# How magnetic impurities set the charge relaxation time near $T_c$

Dear colleague,

For your indium film with manganese impurities, the central result is

$$\tau_{Q^*}=\frac{4k_BT_c}{\pi\Delta}\sqrt{\frac{\tau_E}{2\Gamma}},\qquad \Gamma=\frac1{2\tau_E}+\frac1{\tau_p},\qquad \frac1{\tau_p}=\frac1{\tau_s}+\frac1{\tau_o}.$$

Below I derive its limits, its corrections and the temperature window in which it holds.

## Premises and conventions

The film is diffusive and uniform, and the charge imbalance is weak and static. Here $\Delta$ is the order parameter, $\tau_E$ the inelastic time, $\tau_s$ the spin-flip time and $\tau_o$ the orbital depairing time. For a film of thickness $d$ and diffusivity $D$ in an in-plane field $B$, uniform across its thickness, $1/\tau_o=De^2B^2d^2/(6\hbar^2)$.

The pairing angle $\theta(E)$ obeys

$$\left(-iE+\frac{\hbar}{2\tau_E}\right)\sin\theta+\frac{\hbar}{\tau_p}\sin\theta\cos\theta=\Delta\cos\theta,$$

with $N_1=\mathrm{Re}\cos\theta$ and $N_2=\mathrm{Re}\sin\theta$. This equation fixes the convention for $\tau_s$.

Let $h(E)$ be the charge-mode occupation and $g=\mathrm{sech}^2(E/2k_BT)/(4k_BT)$. Charge is injected at a rate $PN_1g$. Inelastic collisions, in a relaxation-time model, conserve charge and pull $h$ towards $\mu g$:

$$\frac{N_1(h-\mu g)}{\tau_E}+\frac{2\Delta}{\hbar}N_2h=PN_1g .$$

Define $r=2\Delta\tau_EN_2/(\hbar N_1)$, $M=\int N_1g\,dE$ and $X=\int gN_1\,\frac{r}{1+r}\,dE$, with integrals over all $E$. Solving for $h$ gives $h=(\mu+P\tau_E)g/(1+r)$. Charge conservation in collisions requires $\int N_1h\,dE=\mu M$, and the loss to the condensate equals $PM$. Hence

$$\tau_{Q^*}=\frac{\mu}{P}=\tau_E\left(\frac MX-1\right).$$

For $X\ll1$ and $M\to1$ this is $\tau_E/X$.

## Dimensional analysis

The inputs $k_BT_c,\Delta,\hbar,\tau_E,\tau_p$ carry two independent dimensions, energy and time. Three ratios remain:

$$\frac{\tau_{Q^*}}{\tau_E}=\Phi\!\left(\frac{\Delta}{k_BT_c},\;2\Gamma\tau_E,\;\frac{\hbar\Gamma}{\Delta}\right).$$

They measure the thermal window, the strength of pair breaking and the smearing of the gap.

## Sharp gap: $\hbar\Gamma\ll\Delta\ll k_BT_c$

To first order in the damping, for $E>\Delta$ and with $W=\sqrt{E^2-\Delta^2}$,

$$r=\frac{\Delta^2}{W^2}\left(1+b\frac EW\right),\qquad b=\frac{2\tau_E}{\tau_p}=2\Gamma\tau_E-1 .$$

Setting $E=\Delta\cosh y$ and $g=1/(4k_BT_c)$ gives

$$\tau_{Q^*}=\frac{2k_BT_c\,\tau_E}{\Delta\,J(b)},\qquad J(b)=\int_0^\infty\frac{\sinh y+b\cosh y}{b+\sinh y\cosh y}\,dy .$$

**Weak pair breaking, $b\ll1$.** Here $J(0)=\int_0^\infty dy/\cosh y=\pi/2$ and $J'(0)=\int_0^\infty \sinh y\,dy/\cosh^2y=1$, so

$$\tau_{Q^*}=\frac{4k_BT_c\tau_E}{\pi\Delta}\left(1-\frac{4\tau_E}{\pi\tau_p}+\dots\right).$$

The square-root formula has the same leading term, but its first correction is $-\tau_E/\tau_p$. In this sharp-gap regime it therefore interpolates between two limits.

**Strong pair breaking, $b\gg1$.** With $s=\sinh y$, the weight lies at $s\sim\sqrt b$, where $s\sqrt{1+s^2}\simeq s^2+\tfrac12$. Then

$$J\simeq\int_0^\infty\frac{(1+b)\,ds}{s^2+b+\frac12}\simeq\frac\pi2\sqrt{2\Gamma\tau_E}\left(1+\frac1{8\Gamma\tau_E}\right).$$

The leading term is the square-root formula, and the bracket divides $\tau_{Q^*}$.

The crossover lies at $b=1$, or $\tau_p=2\tau_E$. There $J$ is 1.031 times the value $(\pi/2)\sqrt{1+b}$ that the square-root formula implies. At fixed $\Delta$, $\tau_{Q^*}$ grows as $\tau_E$ on the weak side. On the strong side it goes as $\sqrt{\tau_E\tau_p}$, hence as the inverse square root of the impurity concentration if $1/\tau_p$ is proportional to that concentration.

## Smeared gap: closer to $T_c$

For small $\theta$, $N_1\simeq1$ and $N_2\simeq\Delta\hbar\Gamma/(E^2+\hbar^2\Gamma^2)$. Define

$$A=\Delta\sqrt{2\Gamma\tau_E},\qquad K=\sqrt{A^2+\hbar^2\Gamma^2}.$$

Then $r/(1+r)=A^2/(E^2+K^2)$. For $K\ll k_BT_c$ the integral is $X=\pi A^2/(4k_BT_cK)$, and

$$\tau_{Q^*}=\frac{4k_BT_c}{\pi\Delta}\sqrt{\frac{\tau_E}{2\Gamma}}\;\sqrt{1+\frac{\hbar^2\Gamma}{2\Delta^2\tau_E}} .$$

This holds to leading order if $\Delta\ll\hbar\Gamma$, since $\theta$ is then small at every energy. It also holds if $2\Gamma\tau_E\gg1$ with $\Delta\gtrsim\hbar\Gamma$, since the weight then lies at $E\sim A$, far above both $\Delta$ and $\hbar\Gamma$.

The crossover is at $A=\hbar\Gamma$, or $\Delta_\times=\hbar\sqrt{\Gamma/(2\tau_E)}$.

- For $\Delta_\times\ll\Delta\ll\hbar\Gamma$, the square-root formula acquires the factor $1+\hbar^2\Gamma/(4\Delta^2\tau_E)$.
- For $\Delta\ll\Delta_\times$, $\tau_{Q^*}\to\dfrac{2\hbar k_BT_c}{\pi\Delta^2}$. At fixed $\Delta$, both scattering times drop out of this limit.

## Thermal window

Keep the full $g$ and the $-1$ in $\tau_E(M/X-1)$, with $N_1=1$. Since $\int_0^\infty \tanh^2u\,du/u^2=14\zeta(3)/\pi^2$, the last formula for $\tau_{Q^*}$ is multiplied by

$$C=1+\frac{14\zeta(3)}{\pi^3}\frac{K}{k_BT_c}-\frac{\pi A^2}{4Kk_BT_c}$$

to first order in $K/k_BT_c$. The first correction comes from the finite thermal width, the second from the injected distribution.

## From $\Delta$ to temperature

For the static gap I replace $-iE$ by $\omega_n=\pi k_BT(2n+1)$ and omit inelastic damping. With $\alpha=\hbar/\tau_p$,

$$\frac{\sin\theta_n}{\Delta}=\frac1{\omega_n+\alpha}-\frac{\omega_n\Delta^2}{2(\omega_n+\alpha)^4}+\dots$$

Insert this in $\ln(T_{c0}/T)=2\pi k_BT\sum_{n\ge0}(1/\omega_n-\sin\theta_n/\Delta)$, where $T_{c0}$ is the transition temperature without pair breaking. With $\rho=\alpha/(2\pi k_BT_c)$ and $x=1-T/T_c\ll1$,

$$\ln\frac{T_{c0}}{T_c}=\psi(\tfrac12+\rho)-\psi(\tfrac12),\qquad \Delta=c_\Delta k_BT_c\sqrt x,$$

$$c_\Delta^2=\frac{8\pi^2\,[1-\rho\,\psi'(\frac12+\rho)]}{\sum_{n\ge0}(n+\frac12)/(n+\frac12+\rho)^4}.$$

So $\tau_{Q^*}\propto x^{-1/2}$ for $\Delta\gg\Delta_\times$ and $\propto x^{-1}$ for $\Delta\ll\Delta_\times$. The lower edge of the square-root window is $x_\times=(\Delta_\times/c_\Delta k_BT_c)^2$. The upper edge, from $A=k_BT_c$, is $x_T=1/(2\Gamma\tau_Ec_\Delta^2)$. Their ratio is

$$\frac{x_T}{x_\times}=\left(\frac{k_BT_c}{\hbar\Gamma}\right)^2 .$$

More impurities therefore narrow the window.

## Numbers for a model film

I take a model film of your kind at $B=0$, with assumed $T_{c0}=$ 3.5 K, $\tau_E=$ 100 ps and $\tau_s=$ 20 ps. The results belong to this model, not to measured indium.

The reduced transition lies at $T_c=$ 3.20 K, with $c_\Delta=$ 3.14, $2\Gamma\tau_E=$ 11 and $\hbar\Gamma=$ 36.2 µeV. The window edges are $x_\times=$ 1.59 × 10⁻⁴ and $x_T=$ 0.00920.

| $x=1-T/T_c$ | $\Delta$ (µeV) | Square-root formula (ns) | With gap smearing (ns) | Also with $C$ (ns) |
|---|---|---|---|---|
| 0.00001 | 2.74 | 3.86 | 15.9 | 16.9 |
| 0.0001 | 8.66 | 1.22 | 1.97 | 2.04 |
| 0.001 | 27.4 | 0.386 | 0.416 | 0.396 |

The first two rows lie below $x_\times$, and the third lies inside the window. A log-log plot of $\tau_{Q^*}$ against $x$ for this model thus bends from slope $-1$ towards slope $-1/2$ as you cool away from $T_c$. In the steep part, $\tau_{Q^*}$ gives $\Delta$. Within the window, once $\Delta$ is known, it gives the ratio $\tau_E/\Gamma$.

The two limiting lines cross at $x_\times=$ 1.59 × 10⁻⁴, and the curve with gap smearing passes smoothly from the steeper one to the square-root formula as $x$ grows. The plot shows $\tau_{Q^*}$ against $x$ without the factor $C$, for the model film at $B=0$ with $T_{c0}=$ 3.5 K, $\tau_E=$ 100 ps and $\tau_s=$ 20 ps held fixed.

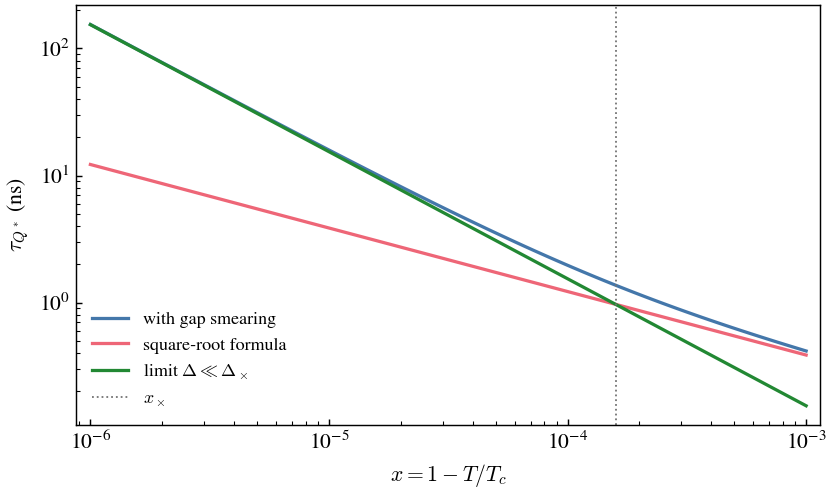

